\section*{Cubic error of a differential capacitive half-bridge with parasitic capacitance}

A movable plate between two oppositely driven fixed plates forms a differential capacitive half-bridge. Its output voltage is linear in the plate displacement when the centre node has no capacitance to ground. A parasitic capacitance $C_p$ at that node adds a cubic term, whose size relative to the linear term is $C_p u^2/(2C_0+C_p)$ at leading order in the normalised displacement $u$. The derivation follows from charge conservation at the centre node.

\subsection*{Premises and sign conventions}

\begin{itemize}
\item \textbf{Geometry.} The movable plate stays parallel to the fixed plates. Its displacement $x$ is positive towards plate 1, so the two gaps are $d-x$ and $d+x$, with $|x|<d$. Both gaps have the same area $A$ and permittivity $\varepsilon$, and the field in each gap is uniform and confined to it.
\item \textbf{Drives.} Ideal voltage sources hold plate 1 at $+V_s$ and plate 2 at $-V_s$ relative to ground, with $V_s>0$.
\item \textbf{Centre node.} The movable plate and its wiring form one equipotential node at voltage $V_{\text{out}}$. A constant capacitance $C_p\ge 0$ connects this node to ground. The readout buffer draws no charge; any input capacitance it has is part of $C_p$.
\item \textbf{Charge.} The node is first grounded while both drives are at zero, which leaves it with zero charge. It is then isolated, and the drives are switched on. Its net charge therefore remains zero.
\end{itemize}

The displacement $x$ is the actual position at the moment of readout. The relation derived below between $x$ and $V_{\text{out}}$ thus holds whichever forces, inertial or electrostatic, produced that position.

\subsection*{Step 1: the two capacitances}

A charge $Q$ on the plates of gap 1 produces a field of magnitude $Q/(\varepsilon A)$. Integrating it across the gap gives a voltage of magnitude $Q(d-x)/(\varepsilon A)$, and the capacitance is the ratio of charge to voltage. The same argument applies to gap 2. With
\begin{equation}
u=\frac{x}{d},\qquad C_0=\frac{\varepsilon A}{d},
\end{equation}
the capacitances are
\begin{equation}
C_1=\frac{\varepsilon A}{d-x}=\frac{C_0}{1-u},\qquad
C_2=\frac{\varepsilon A}{d+x}=\frac{C_0}{1+u}.
\end{equation}
Here $C_0$ is the rest capacitance of each gap. Placing the sum and the difference over a common denominator gives
\begin{equation}
C_1+C_2=\frac{2C_0}{1-u^2},\qquad
C_1-C_2=\frac{2C_0u}{1-u^2}.
\end{equation}
Hence $C_1-C_2=u\,(C_1+C_2)$.

\subsection*{Step 2: charge balance at the centre node}

The charge on the node side of each capacitor is its capacitance times the node voltage minus the voltage of the opposite electrode. The three charges add to zero:
\begin{equation}
C_1(V_{\text{out}}-V_s)+C_2(V_{\text{out}}+V_s)+C_pV_{\text{out}}=0.
\end{equation}
Collecting the terms in $V_{\text{out}}$ yields
\begin{equation}
V_{\text{out}}=V_s\,\frac{C_1-C_2}{C_1+C_2+C_p}.
\end{equation}
Inserting the sum and difference from Step 1, then multiplying numerator and denominator by $1-u^2$, gives the transfer function
\begin{equation}
\boxed{V_{\text{out}}=V_s\,\frac{2C_0u}{2C_0+C_p(1-u^2)}}.
\end{equation}
The output is positive for displacement towards the positively driven plate.

\subsection*{Step 3: where the nonlinearity comes from}

Write $C_s=C_1+C_2$. Since $C_1-C_2=uC_s$, the node voltage is also
\begin{equation}
V_{\text{out}}=V_su\,\frac{C_s}{C_s+C_p},\qquad C_s=\frac{2C_0}{1-u^2}.
\end{equation}
This is a source of open-circuit voltage $V_su$ in series with a capacitance $C_s$, loaded by $C_p$. The open-circuit voltage is linear in $u$, but the source capacitance grows with $u^2$. The loading by $C_p$ is therefore weaker at larger displacement, and the gain rises.

For $C_p=0$ the second factor is one and $V_{\text{out}}=V_su$ throughout $|u|<1$. For $C_p>0$ that factor depends on $u$, so the output is nonlinear.

\subsection*{Step 4: the relative error}

Define the small-displacement gain $G$ and the parasitic fraction $\kappa$:
\begin{equation}
G=\frac{2C_0}{2C_0+C_p},\qquad
\kappa=\frac{C_p}{2C_0+C_p}=1-G,\qquad 0\le\kappa<1.
\end{equation}
Dividing numerator and denominator of the transfer function by $2C_0+C_p$ gives
\begin{equation}
V_{\text{out}}=GV_s\,\frac{u}{1-\kappa u^2}.
\end{equation}
The linear reference is the tangent at $u=0$, namely $V_{\text{lin}}=GV_su$. Relative to this line, for $u\ne0$, the error is
\begin{equation}
\delta=\frac{V_{\text{out}}-V_{\text{lin}}}{V_{\text{lin}}}
=\frac{1}{1-\kappa u^2}-1=\frac{\kappa u^2}{1-\kappa u^2}.
\end{equation}
Because $\kappa u^2<1$, the geometric series converges, and
\begin{equation}
V_{\text{out}}=GV_s\left(u+\kappa u^3+\kappa^2u^5+\dots\right).
\end{equation}
The first correction is cubic in displacement. Dividing it by the linear term gives the leading relative error
\begin{equation}
\boxed{\delta\simeq\kappa u^2=\frac{C_p\,u^2}{2C_0+C_p}}.
\end{equation}
The omitted part of $\delta$ follows by subtraction:
\begin{equation}
\delta-\kappa u^2=\frac{\kappa^2u^4}{1-\kappa u^2}=\kappa u^2\,\delta.
\end{equation}
The leading term thus underestimates $\delta$ by the fraction $\kappa u^2$ of $\delta$ itself.

\subsection*{Step 5: the same curve against an end-point line}

The value of a linearity error depends on the reference line. Let the full-scale range be $|u|\le U$ with $0<U<1$, and define the normalised reading
\begin{equation}
w(u)=\frac{V_{\text{out}}}{GV_s}=\frac{u}{1-\kappa u^2}.
\end{equation}
Since $w$ is odd, the line joining its two end points passes through the origin and has slope $w(U)/U=1/(1-\kappa U^2)$. The deviation from that line is
\begin{equation}
D(u)=\frac{u}{1-\kappa u^2}-\frac{u}{1-\kappa U^2}
=\frac{\kappa u\,(u^2-U^2)}{(1-\kappa u^2)(1-\kappa U^2)}.
\end{equation}
Setting $u=sU$ and keeping the leading order in $U$ gives $D\simeq\kappa U^3(s^3-s)$. On $0\le s\le1$ the derivative $3s^2-1$ vanishes at $s=1/\sqrt3$, where $|s^3-s|=2/(3\sqrt3)$; at both ends of the interval $s^3-s$ is zero. The full-scale reading is $w(U)\simeq U$ at leading order, so for $\kappa>0$
\begin{equation}
\frac{\max|D|}{w(U)}\simeq\frac{2}{3\sqrt3}\,\kappa U^2.
\end{equation}
This figure is a fraction of the full-scale reading. The quantity $\delta$ is a fraction of the local tangent value, so the two error figures must be quoted with their references.

\subsection*{Step 6: recovering the displacement}

If $\kappa$ is known, the transfer function can be inverted. The definition of $w$ gives
\begin{equation}
\kappa wu^2+u-w=0.
\end{equation}
For $\kappa w\ne0$ the product of the two roots is $-1/\kappa$, whose magnitude exceeds one. At most one root can therefore satisfy $|u|<1$, and the physical displacement is such a root. It is the one that tends to $w$ as $\kappa\to0$:
\begin{equation}
u=\frac{2w}{1+\sqrt{1+4\kappa w^2}}.
\end{equation}
For $\kappa=0$ or $w=0$ this expression also gives the correct value, $u=w$.

\subsection*{Numerical illustration}

Consider a model of a bulk silicon sandwich in which the silicon centre plate is the equipotential node. The rest capacitance of each gap is $C_0=$ 10\,pF and the parasitic capacitance is $C_p=$ 5\,pF. The assumed rest gap is $d=$ 2000\,nm, the assumed displacement is $x=$ 400\,nm, and the assumed drive is $V_s=$ 1\,V.

These inputs give $u=$ 0.200 and $\kappa=$ 0.200. The voltages are
\begin{itemize}
\item tangent line: $V_{\text{lin}}=$ 160.00\,mV;
\item full transfer function: $V_{\text{out}}=$ 161.29\,mV;
\item difference: $V_{\text{out}}-V_{\text{lin}}=$ 1.29\,mV.
\end{itemize}
The leading-order relative error is $\kappa u^2=$ 0.800\,\%, and the full expression gives $\delta=$ 0.806\,\%. Reading the displacement from the tangent line would therefore overstate it by $\delta x=$ 3.23\,nm in this model.

Step 4 is illustrated by plotting the full relative error $\delta$ and its leading term $\kappa u^2$ against $u$, with $C_0=$ 10\,pF held fixed and $C_p=$ 5\,pF or 20\,pF. The two expressions merge at small displacement. As $u$ grows, the leading term falls increasingly below the full error, and the gap is wider for the larger parasitic capacitance.

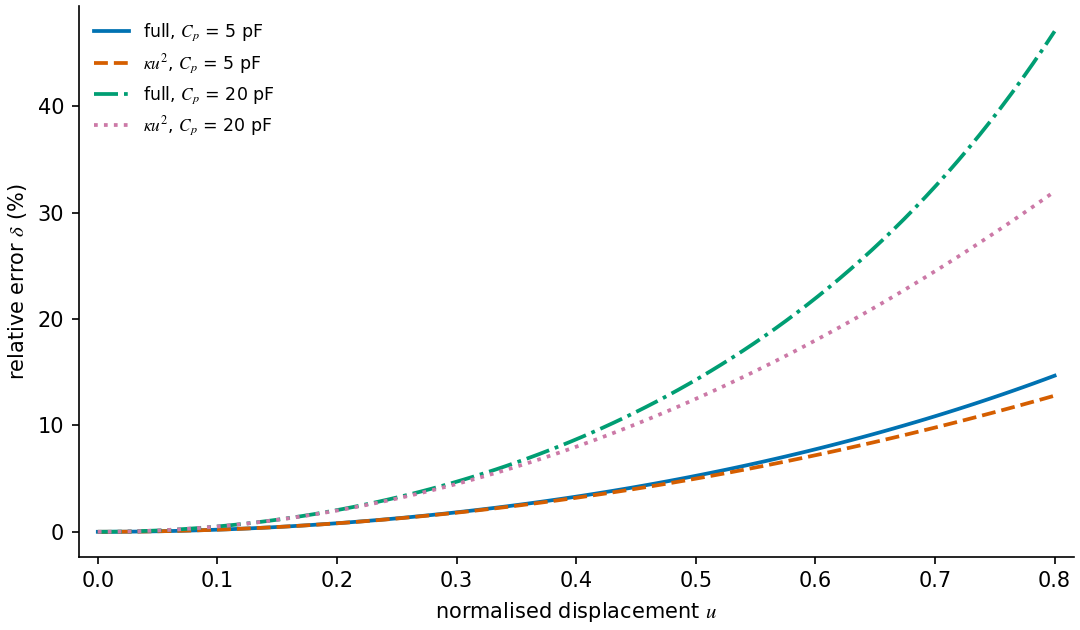

